## Filling, charges, shift and central charge of parton states

A parton state of $N$ electrons is

$$\Psi=\mathcal P\prod_{i=1}^{k}\Phi_{n_i},\qquad \Phi_{-n}=\Phi_n^{*},$$

where $\Phi_n$ fills the lowest $n$ Landau levels, $\mathcal P$ projects onto the lowest level, and each $n_i$ is a nonzero integer. The number $k$ of factors is odd, so $\Psi$ is antisymmetric. A bar marks a negative integer: $\bar3\bar2111$ has $n_i=-3,-2,1,1,1$.

The electron charge is $-e$ with $e>0$. The field direction is chosen so that the electron flux number $N_\phi$ is positive, and $\sum_i 1/n_i>0$ is assumed. The shift $\mathcal S$ on the sphere is defined by $N_\phi=N/\nu-\mathcal S$. The chiral central charge $c$ counts edge modes moving as at $\nu=1$ positively, and opposite ones negatively.

Let the distinct signed values among the $n_i$ be $n_g$, with multiplicities $m_g$ and signs $\eta_g=\operatorname{sgn}n_g$. The result is

$$\nu=\Big(\sum_i\frac1{n_i}\Big)^{-1},\qquad q_i=-\frac{e\nu}{n_i},\qquad \mathcal S=\sum_i n_i,$$

$$c=1+\sum_g\eta_g\,\frac{m_g(n_g^2-1)}{|n_g|+m_g}.$$

If every value with $|n_g|\ge2$ occurs once, the state is Abelian and $c=1+\sum_i(n_i-\operatorname{sgn}n_i)$. For positive $n_i$ this becomes $c=\sum_i n_i-(k-1)$. A value with $|n_g|\ge2$ that occurs $m_g\ge2$ times gives a non-Abelian $SU(|n_g|)_{m_g}$ factor.

### First derivation: counting states and removing redundant edge modes

**Filling and shift.** On a sphere with flux number $\phi>0$, Landau level $l=0,1,\dots$ has $\phi+1+2l$ states. Filling $n$ levels takes

$$N=\sum_{l=0}^{n-1}(\phi+1+2l)=n(\phi+n)$$

particles. Complex conjugation reverses both $\phi$ and $n$, which leaves this relation unchanged. Hence factor $i$ has flux number $\phi_i=N/n_i-n_i$ for either sign. Fluxes add when wave functions are multiplied, so

$$N_\phi=\sum_i\phi_i=N\sum_i\frac1{n_i}-\sum_i n_i .$$

Comparison with the definition of $\mathcal S$ gives $\nu$ and $\mathcal S$.

**Charges.** Let factor $i$ hold $p_i$ partons beyond its filled levels, with $p_i<0$ for missing ones. Then $N-p_i=n_i(\phi_i+n_i)$, and summing the fluxes gives

$$N=\nu(N_\phi+\mathcal S)+\nu\sum_i\frac{p_i}{n_i}.$$

At fixed $N_\phi$ the first term is the uniform state. Each added parton of species $i$ therefore carries $\nu/n_i$ of an electron number, which is the charge $q_i=-e\nu/n_i$. Adding one parton of every species adds $\nu\sum_i1/n_i=1$ electron.

**Central charge.** Factor $i$ has $|n_i|$ edge channels of Weyl fermions, with total central charge $n_i$. Write the electron operator as $\prod_i f_i$ with fermionic partons $f_i$. It is unchanged by $SU(m_g)$ rotations among partons with equal $n_g$, and by phases $b_g$ that obey $\sum_g m_gb_g=0$. The edge modes of these redundant currents are removed.

The $SU(m_g)$ currents have level $|n_g|$. The Sugawara formula gives them the central charge

$$\eta_g\frac{|n_g|(m_g^2-1)}{|n_g|+m_g}.$$

The phase currents have the quadratic form $Q(b)=\sum_g m_gn_gb_g^2$, restricted to $\sum_g m_gb_g=0$. The vector $u_g=1/n_g$ is $Q$-orthogonal to this subspace, because $\sum_g m_gn_gb_gu_g=\sum_g m_gb_g=0$. Its norm is $Q(u)=\sum_g m_g/n_g=1/\nu>0$. The unrestricted form has signature $\sum_g\eta_g$, so the restricted form has signature $\sum_g\eta_g-1$. Subtraction yields

$$c=\sum_i n_i-\sum_g\eta_g\frac{|n_g|(m_g^2-1)}{|n_g|+m_g}-\Big(\sum_g\eta_g-1\Big).$$

With $\sum_i n_i=\sum_g\eta_gm_g|n_g|$ and

$$m|n|-1-\frac{|n|(m^2-1)}{|n|+m}=\frac{m(n^2-1)}{|n|+m},$$

this is the stated $c$.

### Second derivation: hydrodynamic Chern–Simons theory

**Lagrangian.** Set $\hbar=1$. Let $\mathcal A$ be the field whose line integral is the electron's phase, so that $\int d\mathcal A=2\pi N_\phi$. Let $\omega$ be the spin connection, with $\int d\omega=4\pi$ on the sphere. The number current of filled level $\lambda=1,\dots,|n_i|$ of species $i$ is $d\alpha_{i\lambda}/2\pi$. With $\eta_i=\operatorname{sgn}n_i$,

$$\mathcal L=\sum_{i,\lambda}\Big[-\frac{\eta_i}{4\pi}\alpha_{i\lambda}d\alpha_{i\lambda}+\frac1{2\pi}(\mathcal A_i+s_{i\lambda}\omega)\,d\alpha_{i\lambda}\Big],\qquad s_{i\lambda}=\eta_i\big(\lambda-\tfrac12\big).$$

Here $s_{i\lambda}$ is the orbital spin of the level, and $\sum_i\mathcal A_i=\mathcal A$. Varying the $\mathcal A_i$ at fixed sum makes all species currents equal. Up to a gauge choice, $\sum_\lambda\alpha_{i\lambda}=\beta$ for every $i$, and $d\beta/2\pi$ is the electron current.

Write $\alpha_{i\lambda}=\beta/|n_i|+\gamma_{i\lambda}$ with $\sum_\lambda\gamma_{i\lambda}=0$. The cross terms of $\beta$ and $\gamma$ cancel. The mean orbital spin is

$$\frac1{|n_i|}\sum_\lambda s_{i\lambda}=\frac{n_i}{2},$$

so the part of $\mathcal L$ that contains $\beta$ is

$$\mathcal L_\beta=-\frac1{4\pi}\Big(\sum_i\frac1{n_i}\Big)\beta\,d\beta+\frac1{2\pi}\Big(\mathcal A+\frac12\sum_i n_i\,\omega\Big)d\beta .$$

**Filling and shift.** The equation of motion of $\beta$ is

$$\Big(\sum_i\frac1{n_i}\Big)d\beta=d\mathcal A+\frac12\sum_i n_i\,d\omega .$$

Integration over the sphere gives $N\sum_i1/n_i=N_\phi+\sum_i n_i$, hence $\nu$ and $\mathcal S$.

**Charges.** A source term $\alpha_{i\lambda}\,j$ with unit current $j$ changes the occupation of that level by $\eta_i$ at fixed $\mathcal A_i$. One added parton is therefore a source of strength $\eta_i$. After the substitution it couples to $\beta$ with strength $\eta_i/|n_i|=1/n_i$. The equation of motion then gives the extra electron number $\nu/n_i$, so $q_i=-e\nu/n_i$.

**Central charge.** The coefficient $1/\nu$ of the $\beta$ term is positive, so $\beta$ contributes $1$. The $m_g|n_g|$ Weyl channels of group $g$ contain three commuting current algebras,

$$U(1)\times SU(m_g)_{|n_g|}\times SU(|n_g|)_{m_g},$$

whose central charges add up to that of the channels by the conformal embedding theorem. The $U(1)$ currents of all groups are locked to $\beta$. The $SU(m_g)$ factor acts on the redundant parton index and is removed. The factor $SU(|n_g|)_{m_g}$ acts on the level index and remains, with central charge $\eta_gm_g(n_g^2-1)/(|n_g|+m_g)$. The sum is the stated $c$. For $m_g=1$ this factor is the set of $|n_g|-1$ independent fields $\gamma$.

### The $\bar3\bar2111$ candidate at $\nu=2+6/13$

Take a GaAs electron sheet whose lowest orbital level is filled for both spins. The remaining electrons have filling $6/13$ in the second orbital level. Their state is represented by lowest-level amplitudes, to which $N$, $N_\phi$ and $\mathcal S$ refer. The formulas give

$$\frac1\nu=-\frac13-\frac12+3=\frac{13}{6},\qquad \mathcal S=-3-2+3=-2,\qquad c=1-2-1=-2 .$$

The added partons of the factors $\bar3$, $\bar2$ and $1$ carry $+2e/13$, $+3e/13$ and $-6e/13$. Adding a $\bar3$ parton and removing a $\bar2$ parton gives the charge $-e/13$. For $N=$ 12 the flux number is $N_\phi=$ 28.

The second derivation can be written out with the independent fields $(\beta,\alpha_{\bar3,1},\alpha_{\bar3,2},\alpha_{\bar2,1})$. The quadratic part is $-\frac1{4\pi}K_{ab}\alpha_a d\alpha_b$ with

$$K=\begin{pmatrix}1&1&1&1\\1&-2&-1&0\\1&-1&-2&0\\1&0&0&-2\end{pmatrix},\qquad (K^{-1})_{11}=\frac6{13}.$$

$K$ has one positive and three negative eigenvalues, which confirms $c=-2$.

The state $\Phi_6\Phi_1^2$ has the same filling, since $1/6+2=13/6$. The filled lowest levels add $2$ to $c$ in both cases:

| State | $\nu$ of second level | $\mathcal S$ | $c$ of second level | total $c$ |
|---|---|---|---|---|
| $\bar3\bar2111$ | $6/13$ | $-2$ | $-2$ | $0$ |
| $\Phi_6\Phi_1^2$ | $6/13$ | $8$ | $6$ | $8$ |

Thus the shift and the central charge distinguish two states that the filling does not.

The ratio $N/N_\phi$ on the sphere is plotted against the electron number $N$, drawn as continuous, for the two states with their shifts fixed at $-2$ and $8$. It approaches the common filling $6/13$ from below for $\bar3\bar2111$ and from above for $\Phi_6\Phi_1^2$, so the two states need different flux numbers at the same finite $N$.

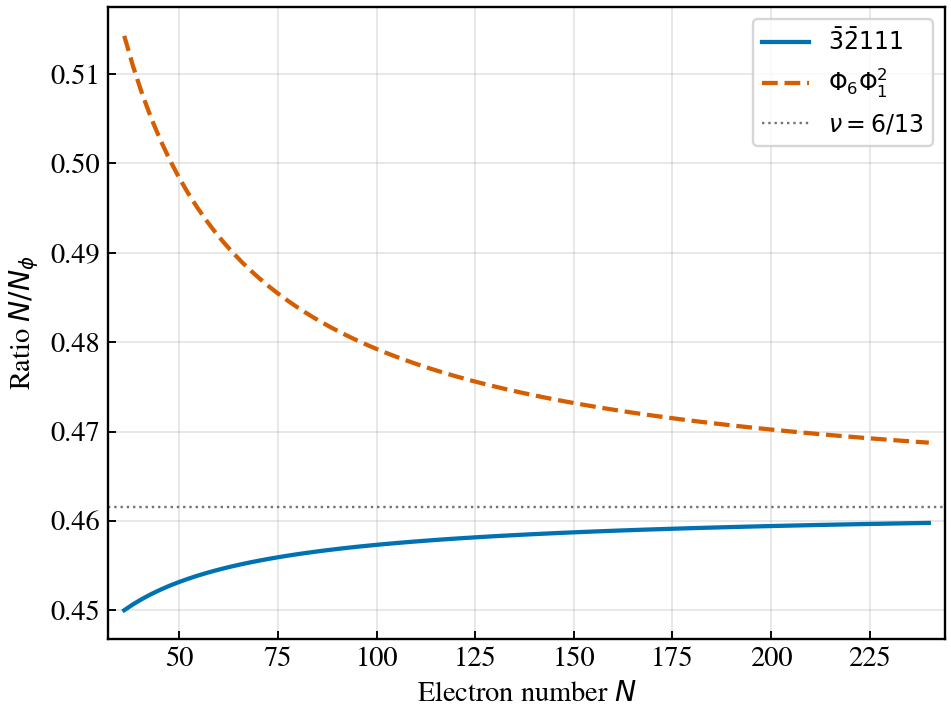

For a given sheet density $n_s=$ 3 × 10¹¹ cm⁻², the total filling $\nu_t=32/13$ occurs at $B=hn_s/(e\nu_t)=$ 5.04 T. The Hall resistance there has the magnitude $h/(\nu_te^2)=$ 10486 Ω.

For a non-Abelian case take $221$: $\nu=1/2$, $\mathcal S=5$, and the $SU(2)_2$ factor contributes $3/2$, so $c=5/2$.

### What each route assumes

Both routes assume that the projected state belongs to the gapped phase described by its parton factors, that $\sum_i1/n_i>0$, and that the redundancy is the full set of $SU(m_g)$ rotations and relative phases named above.

The first route assumes a rotationally invariant projection that preserves $N$ and $N_\phi$, and localised excitations on a uniform background. For $c$ it assumes that the redundant currents can be split off from the edge together with their central charge.

The second route assumes a long-wavelength description by conserved level currents, with the orbital spins $s_{i\lambda}$ as input. For $c$ it assumes the correspondence between bulk Chern–Simons fields and edge modes, and it uses the conformal embedding for repeated values.